\section*{Optimal absorption coefficient for the resist bottom}

\textbf{Claim.} Fix the incident dose and the film thickness $T$. The relative photon noise in a thin slice at the bottom of the film is least at $\alpha=1/T$. The absorbed density there is $1/(eT)$ per unit depth and per incident photon.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item Depth $z$ runs from the top surface, $z=0$, to the bottom, $z=T$. Light enters at normal incidence.
\item The film is homogeneous. A photon that has reached depth $z$ is absorbed in the next $dz$ with probability $\alpha\,dz$. Here $\alpha>0$ is the absorption coefficient of the intensity, with natural logarithms.
\item Reflection at both surfaces and scattering are set to zero. A photon is absorbed in the film or leaves through the bottom.
\item The number $n$ of photons incident on a chosen area $A$ is Poisson distributed with mean $N_0$. The photons are absorbed independently of one another.
\item With dose $D$ (incident energy per area) and wavelength $\lambda$,
\begin{equation}
N_0=\frac{DA}{E_{\rm ph}},\qquad E_{\rm ph}=\frac{hc}{\lambda}.
\end{equation}
Fixed dose therefore means fixed $N_0$ while $\alpha$ varies.
\item The bottom slice is $T-\delta\le z\le T$, with $0<\delta<T$. Photon noise means the fluctuation of the number $K$ of photons absorbed in the slice below $A$. Relative noise is $r=\sigma_K/\langle K\rangle$.
\end{itemize}

\subsection*{2. Absorption in the slice}

Let $S(z)$ be the probability that a photon reaches depth $z$. Surviving the next $dz$ has probability $1-\alpha\,dz$, so
\begin{equation}
S(z+dz)=S(z)(1-\alpha\,dz)\;\Rightarrow\; S'=-\alpha S,\quad S(0)=1\;\Rightarrow\; S(z)=e^{-\alpha z}.
\end{equation}
The absorbed density per incident photon is the probability of arrival times the absorption rate per depth:
\begin{equation}
g(z)=\alpha e^{-\alpha z}.
\end{equation}
Integration over the slice gives the probability that an incident photon is absorbed in it:
\begin{equation}
p=\int_{T-\delta}^{T}\alpha e^{-\alpha z}\,dz
=e^{-\alpha(T-\delta)}-e^{-\alpha T}
=e^{-\alpha T}\left(e^{\alpha\delta}-1\right).
\end{equation}

\subsection*{3. Counting statistics}

For given $n$, the count $K$ is binomial with probability $p$. Average over the Poisson distribution of $n$ and put $n=k+m$:
\begin{align}
P(K=k)&=\sum_{n=k}^{\infty}e^{-N_0}\frac{N_0^n}{n!}\,\frac{n!}{k!\,(n-k)!}\,p^k(1-p)^{n-k}\\
&=e^{-N_0}\frac{(N_0p)^k}{k!}\sum_{m=0}^{\infty}\frac{[N_0(1-p)]^m}{m!}
=e^{-N_0p}\frac{(N_0p)^k}{k!}.
\end{align}
So $K$ is Poisson distributed with mean $\mu=N_0p$. Its second factorial moment is
\begin{equation}
\langle K(K-1)\rangle=\sum_{k=2}^{\infty}e^{-\mu}\frac{\mu^k}{(k-2)!}=\mu^2 .
\end{equation}
Hence $\sigma_K^2=\mu^2+\mu-\mu^2=\mu$, and
\begin{equation}
r=\frac{\sqrt{\mu}}{\mu}=\frac{1}{\sqrt{N_0\,p}} .
\end{equation}
At fixed $N_0$, least relative noise means largest $p$.

\subsection*{4. Thin slice: the optimum}

Expand the bracket in $p$ for $\alpha\delta\ll1$:
\begin{equation}
p=\delta\,f(\alpha)\left[1+\frac{\alpha\delta}{2}+\dots\right],\qquad f(\alpha)=g(T)=\alpha e^{-\alpha T}.
\end{equation}
To leading order in $\delta$,
\begin{equation}
\mu=N_0\,\delta\,\alpha e^{-\alpha T},\qquad
r(\alpha)=\frac{e^{\alpha T/2}}{\sqrt{N_0\,\delta\,\alpha}} .
\end{equation}
Differentiate $f$:
\begin{equation}
f'(\alpha)=(1-\alpha T)\,e^{-\alpha T}.
\end{equation}
The exponential is positive. So $f$ rises for $\alpha<1/T$ and falls for $\alpha>1/T$. The stationary point is the global maximum on $\alpha>0$:
\begin{equation}
\boxed{\;\alpha_{\rm opt}=\frac1T,\qquad f(\alpha_{\rm opt})=\frac{1}{eT},\qquad
r_{\min}=\sqrt{\frac{eT}{N_0\,\delta}}\;}
\end{equation}

The two competing terms appear in the logarithmic derivative:
\begin{equation}
\frac{d\ln f}{d\alpha}=\frac1\alpha-T .
\end{equation}
The term $1/\alpha$ is the gain from stronger capture in the slice. The term $-T$ is the loss from shadowing by the film above. They cancel at $\alpha T=1$.

\subsection*{5. Slice of finite thickness}

The optimum can also be found without expanding in $\delta$. From the formula for $p$ in section 2,
\begin{equation}
\frac{dp}{d\alpha}=e^{-\alpha T}\left[T-(T-\delta)e^{\alpha\delta}\right].
\end{equation}
The bracket equals $\delta>0$ at $\alpha=0$, decreases strictly and tends to $-\infty$. It changes sign once, so $p$ has a single maximum, at $e^{\alpha\delta}=T/(T-\delta)$. With $s=\delta/T$,
\begin{equation}
\alpha_\delta=-\frac{\ln(1-s)}{\delta}=\frac1T\left(1+\frac{s}{2}+\frac{s^2}{3}+\dots\right).
\end{equation}
At this point $e^{-\alpha_\delta T}=(1-s)^{1/s}$ and $e^{\alpha_\delta\delta}-1=s/(1-s)$. Therefore
\begin{equation}
p_{\max}=s\,(1-s)^{1/s-1}.
\end{equation}
As $s\to0$, $\alpha_\delta\to1/T$ and $p_{\max}/\delta\to1/(eT)$. The thin-slice optimum is thus the limit of the finite-slice optimum. Every term of the series is positive, so a finite slice shifts the optimum to larger $\alpha$.

\subsection*{6. Consequences for the thin slice}

\textbf{Film at the optimum.} The fraction $S(T)=1/e$ of the photons leaves through the bottom, and $1-1/e$ is absorbed. The absorbed density is $g(0)=1/T$ at the top and $1/(eT)$ at the bottom. A top slice of equal small thickness thus has relative noise lower by the factor $1/\sqrt e$.

\textbf{Penalty off the optimum.} With $x=\alpha T$, division of $r(\alpha)$ by $r_{\min}$ gives
\begin{equation}
\rho(x)=\frac{r(\alpha)}{r_{\min}}=\frac{e^{(x-1)/2}}{\sqrt{x}} .
\end{equation}
Put $x=1+\varepsilon$. Then $\ln\rho=\tfrac12[\varepsilon-\ln(1+\varepsilon)]=\varepsilon^2/4+O(\varepsilon^3)$, so
\begin{equation}
\rho=1+\frac{\varepsilon^2}{4}+O(\varepsilon^3).
\end{equation}
A small relative error $\varepsilon$ in $\alpha$ raises the noise in second order.

\textbf{Dose.} Since $r\propto N_0^{-1/2}$, a film with $x\ne1$ reaches the noise $r_{\min}$ of the optimal film if its dose is multiplied by $\rho^2$. At the optimum, a required relative noise $r$ in the slice needs the dose
\begin{equation}
D=\frac{E_{\rm ph}}{A}\,\frac{eT}{\delta\,r^2},
\end{equation}
which grows linearly with film thickness at fixed $A$, $\delta$ and $r$.

\subsection*{7. Numerical illustration}

Take a model polymer resist with $T=30$ nm, exposed at $\lambda=13.5$ nm with $D=30$ mJ/cm$^2$. Count photons below a square of side 10 nm, in a bottom slice of $\delta=1$ nm. For comparison with the optimum, the resist has an assumed absorption coefficient $\alpha=0.005$ nm$^{-1}$.

\textbf{Incident photons.} The photon energy is $E_{\rm ph}=91.8$ eV, and $N_0=2039$.

\textbf{Optimum.} The thin-slice formulas give
\begin{equation}
\alpha_{\rm opt}=\frac1T=0.03333\ \mathrm{nm^{-1}},\qquad
\frac{1}{eT}=0.01226\ \mathrm{nm^{-1}} .
\end{equation}
The two absorption coefficients compare as follows, with $\mu$ and $r$ from section 4:

\begin{center}
\begin{tabular}{lccc}
 & $\alpha T$ & $\mu$ & $r$ \\
\hline
assumed resist & 0.150 & 8.77 & 0.338 \\
optimum & 1 & 25.0 & 0.200 \\
\end{tabular}
\end{center}

The noise ratio is $\rho=1.69$. To match the bottom noise of the optimal film, the assumed resist needs a dose of $\rho^2D=85.5$ mJ/cm$^2$.

The plot below shows the thin-slice noise $r(\alpha)$ from section 4 for $T=30$ nm, $\delta=1$ nm and $D=30$ mJ/cm$^2$, with the wavelength and the counting square also fixed at the values above. The curve is flat around its minimum at $\alpha=1/T$, whereas the assumed resist lies on the steep branch at small $\alpha$, where too few photons are captured in the slice. Beyond the optimum the noise rises again, more gradually, because the film above shadows the bottom.

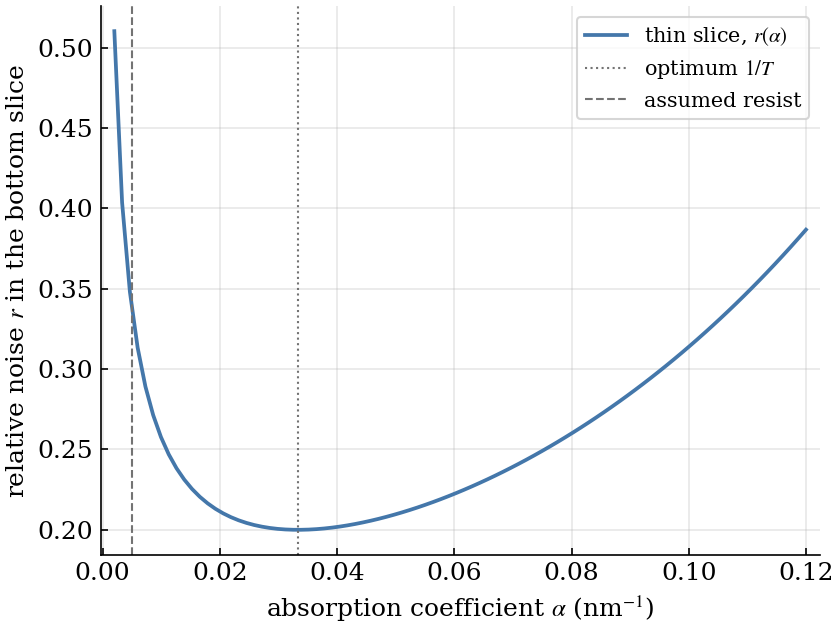

\textbf{Check of the thin-slice step.} For the slice of finite thickness, section 5 gives $\alpha_\delta=0.03390$ nm$^{-1}$ and a least relative noise of 0.1983. The thin-slice value to the same number of figures is 0.2000.